Input branch of a saturated p-channel transistor, beyond the quasi-static limit

I want the small-signal admittance seen at the gate of a long-channel device in saturation, carried far enough in frequency to give its first resistive part. The result will be a capacitance Cgs = (2/3) W L Cox in series with a resistance Ri = 1/(5 gm).

1. Premises and conventions

The channel has width W and length L. The coordinate x runs from the source (x = 0) to the drain end of the channel (x = L). Cox is the gate capacitance per unit area and μ the hole mobility. I assume the following.

(a) The gradual-channel approximation holds in strong inversion, and hole transport is by drift with constant μ.
(b) The threshold magnitude |VT| is the same all along the channel and constant in time. The fixed charge below the gate is therefore constant.
(c) The device is saturated: the mobile charge vanishes at x = L at all times. L is fixed, and the region beyond x = L stores no charge.
(d) Source, drain and body are held at constant potentials. The gate alone carries the signal.
(e) Overlap capacitance, gate-electrode resistance and gate leakage are left out, so the answer describes the intrinsic channel.

Let V(x,t) be the channel potential and VG the gate potential. For holes I define the local overdrive

U(x,t) = V(x,t) − VG(t) − |VT|.

The mobile charge per unit area is then Cox U, with U ≥ 0. I count the channel current I as positive from source to drain. Phasors vary as exp(jωt), with ω = 2πf.

2. Transport equation

The drift current is I = −μ W Cox U ∂V/∂x. Neither VG nor |VT| depends on x, so ∂V/∂x = ∂U/∂x and

I = −μ W Cox U ∂U/∂x = −(μ W Cox/2) ∂(U²)/∂x.

Conservation of holes requires

∂I/∂x = −W Cox ∂U/∂t.

Inserting the current gives one equation for U:

∂U/∂t = (μ/2) ∂²(U²)/∂x².

3. Bias point

In the steady state the left side is zero, so U0² is linear in x. With U0 = Vov at the source and U0 = 0 at x = L,

U0² = Vov² (1 − x/L).

I write s = 1 − x/L, so that s = 1 is the source, s = 0 is the drain end, and U0 = Vov √s. The bias current is

I0 = μ W Cox Vov²/(2L),

and its derivative with respect to Vov is the transconductance

gm = μ W Cox Vov/L.

4. Linearised equation

I add a small source-to-gate voltage v, so the source value of U becomes Vov + v. Inside the channel U = U0 + u, and to first order U² = U0² + 2 U0 u. The convenient unknown is ψ = U0 u. The transport equation becomes

jω ψ/U0 = μ ∂²ψ/∂x².

Since ∂²/∂x² = (1/L²) d²/ds², this is

d²ψ/ds² = λ ψ/√s, with λ = jωτ and τ = L²/(μ Vov).

The boundary values follow from the premises. At the source u = v, so ψ(1) = Vov v. At the drain end U² stays zero, so ψ(0) = 0.

The signal part of the current is

i = −μ W Cox ∂ψ/∂x = (μ W Cox/L) dψ/ds.

5. Solution as a series

Let g(s) be the solution that vanishes at s = 0 and has unit slope there. I try

g(s) = Σ aₙ λⁿ s^(1+3n/2), n = 0, 1, 2, …, with a₀ = 1.

Differentiating term n twice brings down the factor (1 + 3n/2)(3n/2) and leaves the power s^(3n/2 − 1). Term n − 1 on the right, divided by √s, has the same power. Matching the two gives

aₙ = aₙ₋₁ / [(1 + 3n/2)(3n/2)].

The first two coefficients are

a₁ = 1/[(5/2)(3/2)] = 4/15,
a₂ = (4/15)/(4·3) = 1/45.

Repeating the recurrence gives the closed form

aₙ = (4/9)ⁿ Γ(5/3)/[n! Γ(n + 5/3)].

The ratio aₙ/aₙ₋₁ tends to zero, so the series converges for every λ. The boundary value at the source then fixes

ψ(s) = Vov v g(s)/g(1).

I check that the linearisation holds up to the drain end, where U0 itself vanishes. The relative disturbance is

u/U0 = ψ/U0² = (v/Vov) g(s)/[s g(1)].

Because g(s)/s tends to 1 as s → 0, this ratio stays finite. It is small throughout the channel when |v| is small enough compared with Vov, for λ small enough that g(1) is close to 1.

6. Gate current

The prefactor of the current, multiplied by Vov, is gm. Hence the currents at the two ends are

source: i_s = gm v g′(1)/g(1),
drain: i_d = gm v g′(0)/g(1) = gm v/g(1).

Their difference is the rate at which the mobile charge grows. The fixed charge is constant, so the gate charge changes by the opposite amount, and a current i_s − i_d leaves the gate terminal. Since v is the source-to-gate voltage, the gate input admittance is

Y = (i_s − i_d)/v = gm [g′(1) − 1]/g(1).

The sign is the same when both quantities are reversed, that is, for current into the gate divided by gate-to-source voltage.

7. Expansion to second order in frequency

From the coefficients above,

g(1) = 1 + (4/15)λ + (1/45)λ² + …,
g′(1) = 1 + (5/2)(4/15)λ + 4(1/45)λ² + …
      = 1 + (2/3)λ + (4/45)λ² + ….

To the order needed, 1/g(1) = 1 − (4/15)λ + …. Therefore

Y/gm = [(2/3)λ + (4/45)λ²] [1 − (4/15)λ] + …
     = (2/3)λ + (4/45 − 8/45)λ² + …
     = (2/3)λ − (4/45)λ² + ….

With λ = jωτ we have λ² = −ω²τ², and so

Y = gm [ j(2/3)ωτ + (4/45)ω²τ² ] + terms of order ω³.

The conductance is positive. All coefficients of the expansion in λ are real, so odd powers are imaginary and the next correction to the conductance is of order ω⁴.

8. Reading off the two elements

The product gm τ equals (μ W Cox Vov/L)·L²/(μ Vov) = W L Cox. The term linear in ω is therefore jωCgs with

Cgs = (2/3) gm τ = (2/3) W L Cox.

This agrees with the static charge: the channel holds W L Cox Vov ∫₀¹ √s ds = (2/3) W L Cox Vov, whose derivative with respect to Vov is the same Cgs.

For the conductance I eliminate τ = 3Cgs/(2gm):

Re Y = (4/45) gm ω² · 9Cgs²/(4gm²) = ω²Cgs²/(5 gm).

A capacitance Cgs in series with a resistance Ri has the admittance

Yb = jωCgs/(1 + jωRiCgs) = jωCgs + ω²Cgs²Ri + terms of order ω³.

Equating the second-order terms gives

Ri = 1/(5 gm),
Gin = Re Y = (2πf Cgs)²/(5 gm).

The branch reproduces Y through second order in ω. In terms of geometry and bias, the same conductance reads

Gin = (4/45) ω² W L³ Cox/(μ Vov).

At fixed W, Cox, μ, Vov and frequency it grows as the cube of the channel length.

9. Where the in-phase current comes from

I can expand the end currents separately as a check. Using 1/g(1) = 1 − (4/15)λ + (11/225)λ² + …,

i_s/(gm v) = 1 + (2/5)λ − (1/25)λ² + …,
i_d/(gm v) = 1 − (4/15)λ + (11/225)λ² + ….

In the first order, the source supplies (2/5)/(2/3) = 3/5 of the charging current and the drain end 2/5. In the second order, the in-phase source current rises by ω²τ²/25 and the in-phase drain current falls by 11ω²τ²/225, both in units of gm v. Their difference is (9 + 11)ω²τ²/225 = (4/45)ω²τ², which is the conductance term found above. The factor 1/5 thus contains contributions from both ends of the channel.

10. Numerical illustration: a 0.35 µm p-channel device at 1 GHz

I take a model transistor that obeys premises (a) to (e). Its assumed parameters are W = 100 µm, Cox = 4.5 fF/µm², μ = 100 cm²/(V s) and Vov = 0.5 V. The values below belong to this model.

Transconductance:
gm = μ W Cox Vov/L = 6.43 mS

Gate capacitance:
Cgs = (2/3) W L Cox = 105 fF

Series resistance:
Ri = 1/(5 gm) = 31.1 Ω

Channel time and expansion parameter:
τ = L²/(μ Vov) = 24.5 ps, ωτ = 0.154

Input conductance:
Gin = (2πf Cgs)²/(5 gm) = 13.5 µS

To test the truncation I sum the series for g(1) and g′(1) at λ = jωτ, from n = 0 to n = 12, and insert the sums in Y = gm [g′(1) − 1]/g(1). This gives Re Y = 13.533 µS, against 13.541 µS from the second-order formula. The relative difference is 0.058 percent.

The plot below shows Re Y/gm against ωτ, with g(1) and g′(1) summed from n = 0 to n = 5, beside the second-order formula and the full conductance of the series branch Yb; in these units no other parameter enters. At the marked ωτ = 0.154 of the model device the three curves run together. As ωτ grows, both approximations rise above the summed series, and the branch stays closer to it than the second-order formula does.

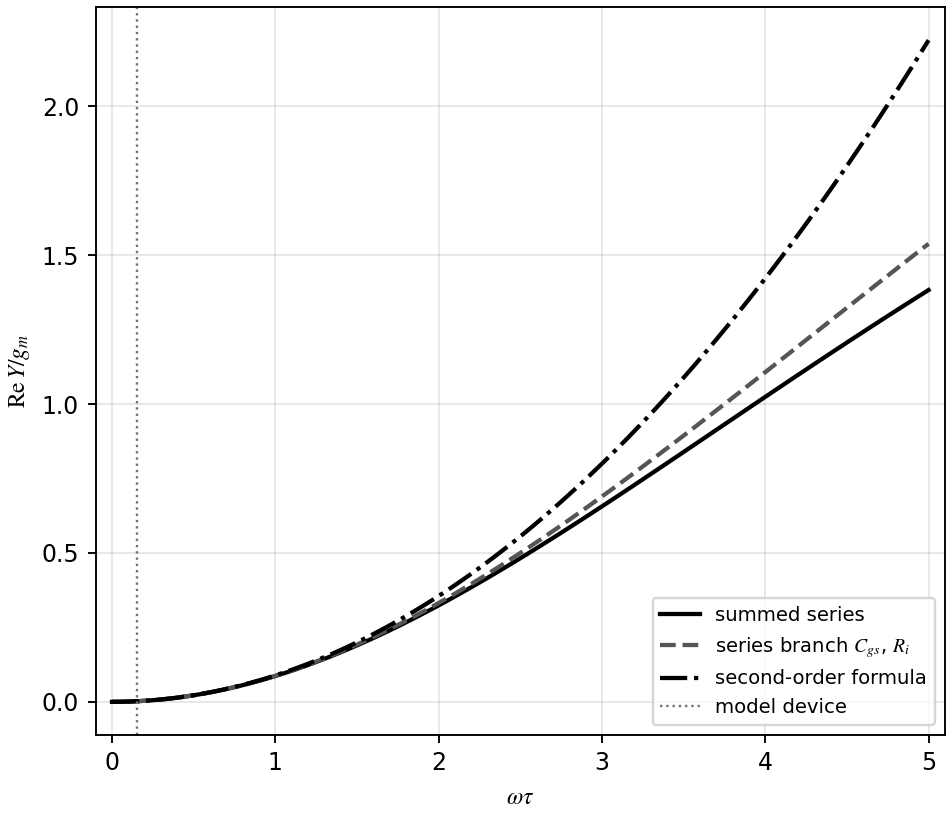

At 1 GHz the gate of this model device therefore presents 105 fF in series with 31.1 Ω, equivalent to an input conductance of 13.5 µS.